Which end of the torque curve responds? Office hours on a symmetric spin valve

Lecturer: Take a model nanopillar with the layer order Co/Cu/Co. The two magnetic contacts are identical, with unit magnetizations m₁ (fixed) and m₂ (free) at an angle θ. Each contact has a majority-channel resistance R↑ = 0.2 Ω and a minority-channel resistance R↓ = 0.6 Ω. Its mixing conductance, which governs spins transverse to the magnetization, is Gₘ = 10 Ω⁻¹. These three values are assumed, so the numbers below belong to the model. The current is I = 1 mA, positive when electrons go from the fixed to the free layer.

The question: how does the torque on the free layer respond, near θ = 0, at 90° and near 180°, to each of these changes?

(a) Both channel resistances are doubled at fixed current.
(b) The mixing conductance is halved at fixed current.
(c) The minority resistance alone is doubled at fixed current.
(d) Both channel resistances are doubled at fixed voltage.

Student: At fixed current the same number of electrons arrives per second. I'd say (a) does nothing.

Lecturer: That holds at one end of the curve. Let's get the curve first. Define

P = (R↓ − R↑)/(R↓ + R↑),  Λ² = Gₘ(R↑ + R↓)/2.

So Λ² is the mean channel resistance divided by the mixing resistance 1/Gₘ. The claim is

τ = (ħIP/2e) · Λ² sin θ / [(Λ² + 1) + (Λ² − 1) cos θ],

where e > 0 and positive τ pulls m₂ toward m₁.

Student: Where does the denominator come from? A projection of the incoming spin would give a plain sine.

Lecturer: From the spins that accumulate in the spacer. Treat the spacer as one node without internal resistance or spin relaxation. Potentials are electron electrochemical potentials divided by e. In the node, electrons with moment along a unit vector n have the potential V₀ + v·n. The outer ends of the contacts are at V₁ = V/2 and V₂ = −V/2, without spin accumulation. With G↑ = 1/R↑, G↓ = 1/R↓ and G = G↑ + G↓, we have P = (G↑ − G↓)/G. The flow from contact i into the node is

charge: Jᵢ = G(Vᵢ − V₀) − PG v·mᵢ
spin: Sᵢ = mᵢ[PG(Vᵢ − V₀) − G v·mᵢ] − 2Gₘ[v − (v·mᵢ)mᵢ].

Spin flow is counted as the current of moments along an axis minus that of moments against it. The factor ħ/2e turns it into torque. We take Gₘ as real and let each magnet absorb all the transverse spin that enters it.

Student: And conservation in the node requires J₁ + J₂ = 0 and S₁ + S₂ = 0.

Lecturer: Yes. Try V₀ = 0 and v = a(m₁ − m₂). Then v·m₁ = −v·m₂ = a(1 − cos θ), and the charge balance holds. Every term of the spin balance is along m₁ − m₂, which leaves

PGV/2 = a[G(1 − cos θ) + 2Gₘ(1 + cos θ)].

Student: You guessed the form. Why should there be no second solution?

Lecturer: The difference of two solutions would obey the same balances with V = 0. Multiply the charge balance by V₀, the spin balance by v, and add. The result says that

G↑(V₀ + v·mᵢ)² + G↓(V₀ − v·mᵢ)² + 2Gₘ|v − (v·mᵢ)mᵢ|²,

summed over both contacts, is zero. All three conductances are positive, so V₀ = 0 and v = 0. The solution is unique.

Now write η = 2Gₘ/G. The node equation gives

a = (PV/2) / [(1 − cos θ) + η(1 + cos θ)].

The part of v transverse to m₂ has length a sin θ and points toward m₁. The free layer therefore receives

τ = (ħ/2e) · 2Gₘ a sin θ.

The current is

I = J₁ = GV/2 − PGa(1 − cos θ)
 = (GV/2) · [(1 − P²)(1 − cos θ) + η(1 + cos θ)] / [(1 − cos θ) + η(1 + cos θ)].

Divide τ by I, and V cancels:

τ/I = (ħP/2e) · η sin θ / [(1 − P²)(1 − cos θ) + η(1 + cos θ)].

Because G(1 − P²) = 4/(R↑ + R↓), the ratio η/(1 − P²) equals Λ². Dividing numerator and denominator by 1 − P² gives the claimed curve.

Student: What does it say at the ends?

Lecturer: With δ = π − θ,

near parallel: τ ≈ (ħIP/4e) θ
near antiparallel: τ ≈ (ħIP/4e) Λ² δ.

The antiparallel slope is Λ² times the parallel one. For our pillar P = 0.500 and Λ² = 4. The slopes are 8.23 × 10⁻²⁰ J per radian near parallel and 3.29 × 10⁻¹⁹ J per radian near antiparallel. At 90° the torque is 1.32 × 10⁻¹⁹ J.

Student: Then take (a), and by reasoning first. Why does resistance matter at one end and not at the other?

Lecturer: Near parallel, the fixed layer sends in a spin current PI along m₁, and the free layer takes out PI along m₂. The mismatch has size PIθ. Two identical contacts share it, so each absorbs PIθ/2. No resistance enters.

Near antiparallel, the spins that one contact passes easily are held back by the other. They accumulate until |v| = PI(R↑ + R↓)/4. Tilt m₂ by δ, and v turns by half that angle, so its part transverse to m₂ is |v|δ/2. The free layer absorbs 2Gₘ times this, which is PIΛ²δ/2. Doubling both resistances doubles the accumulation at the same current.

Prediction for (a): no change near parallel, twice the slope near antiparallel, and a rise in between.

Student: And the calculation?

Lecturer: P stays the same and Λ² goes from 4 to 8. At 90° the torque is proportional to PΛ²/(Λ² + 1), so it is multiplied by 1.11. The maximum moves as well. Setting dτ/dθ = 0 gives

cos θ* = −(Λ² − 1)/(Λ² + 1),  τ(θ*) = ħIPΛ/(4e).

The peak moves from 127° to 141°, and its height grows by the factor √2.

Student: For (b) I'll do the reasoning. The mixing conductance is how well the free layer absorbs transverse spin. Halve it, and the torque halves everywhere.

Lecturer: Near antiparallel, yes: the accumulation there is set by the channel resistances, and the magnet absorbs half as much of it. Near parallel, the mismatch PIθ still has to leave through the two contacts. The transverse accumulation doubles until it does, and the torque stays put.

Student: So Λ² halves, from 4 to 2. If it fell to 1, the cos θ term would drop out of the denominator, and I'd have my plain sine!

Lecturer: A polarized contact can't get there. Unitarity of the scattering at a contact requires Gₘ ≥ (G↑ + G↓)/2, that is η ≥ 1. Since Λ² = η/(1 − P²), this means Λ² ≥ 1/(1 − P²), which is above 1 for any nonzero P. Our halved Gₘ gives η = 1.50 and respects the bound. At 90° the torque is multiplied by 0.833.

Student: For (c), only one of the two resistances doubles. The effect must be weaker than in (a).

Lecturer: Check what else moves. Raising R↓ alone raises Λ², and it also raises P, which (a) left alone. At fixed current the torque grows with each of them at every angle between 0 and 180°. So even the parallel end responds now. At the antiparallel end the product matters:

PΛ² = Gₘ(R↓ − R↑)/2.

Doubling R↓ turns the difference into 2R↓ − R↑ = 2(R↓ − R↑) + R↑. That is more than twice the old difference.

Student: More than doubling both?

Lecturer: Yes, at that end. The new values are P = 0.714 and Λ² = 7. The torque is multiplied by 1.43 near parallel, by 1.56 at 90° and by 2.50 near antiparallel.

Student: Now (d). It's the same change of the pillar as (a), so the response should be the same, scaled down by the lower current.

Lecturer: Yes, with the current's factor taken at each angle. At both ends the current is proportional to G at fixed P, so it halves. At 90° it is multiplied by 0.514. Now reason at the two ends directly. At parallel alignment there is no accumulation and I = GV/2. Doubling the resistances halves the current, and the slope follows the current. At antiparallel alignment the accumulation is |v| = PV/2. It depends on the applied voltage and on P, both fixed. The mixing conductance is fixed too, so the slope can't change.

Student: So the end that doubled in (a) now stays put, and the end that stayed put now halves?

Lecturer: That's the prediction. The calculation uses a from the node equation directly:

τ = (ħVPGₘ/2e) · sin θ / [(1 − cos θ) + η(1 + cos θ)].

Near parallel this is ħVPGθ/(8e), and near antiparallel it is ħVPGₘδ/(4e). Doubling both resistances halves G and doubles η, from 3 to 6. The factors are 1/2 and 1, as reasoned. At 90° the torque is multiplied by (η + 1)/(2η + 1) with the old η, which is 0.571.

Student: Then the ratio of the two slopes isn't Λ² at fixed voltage.

Lecturer: Right, it is η = Λ²(1 − P²). The antiparallel state draws less current at the same voltage, by the factor 1 − P², and that takes away part of the asymmetry. Here are all the responses, as factors on the torque:

Change | near 0° | at 90° | near 180°
(a) R↑, R↓ doubled, I fixed | 1 | 1.11 | 2
(b) Gₘ halved, I fixed | 1 | 0.833 | 1/2
(c) R↓ doubled, I fixed | 1.43 | 1.56 | 2.50
(d) R↑, R↓ doubled, V fixed | 1/2 | 0.571 | 1

The angle θ runs from parallel to antiparallel in the plot, and each curve gives the torque after one change divided by the original torque at the same angle. The current is held fixed in (a) to (c) and the voltage in (d), and the pillar starts from R↑ = 0.2 Ω, R↓ = 0.6 Ω and Gₘ = 10 Ω⁻¹. Curves (a) and (b) leave the parallel end together and then part, while all four vary most on the antiparallel side of the right angle.

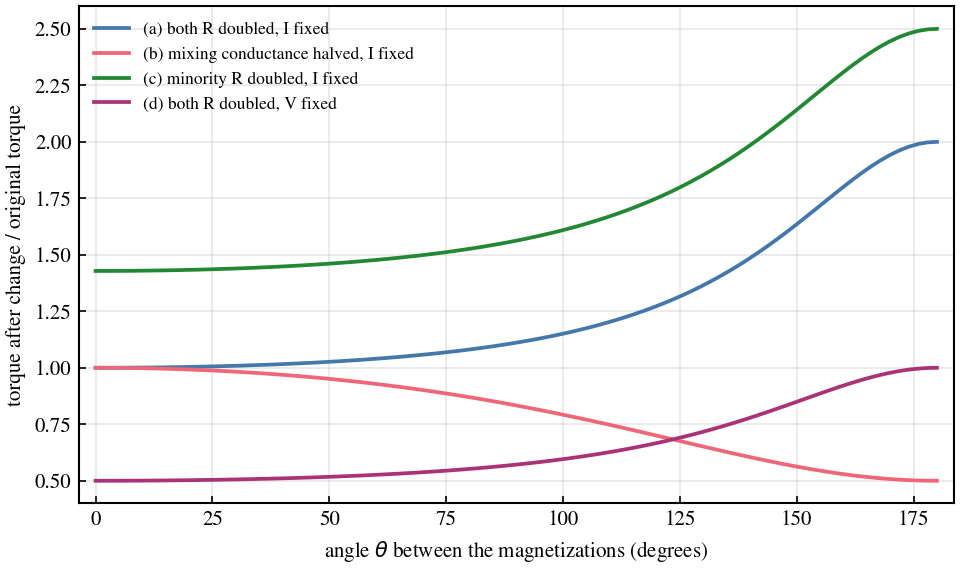

Student: And if I reverse the current?

Lecturer: Every torque changes sign and pushes m₂ away from m₁, while the factors in the table stay the same, because the equations are linear in V. For the next change you meet, ask two things: what happens to P, and what happens to the accumulation at antiparallel alignment. At fixed current, the first sets the response of the parallel end. The second, multiplied by Gₘ, sets the response of the antiparallel end.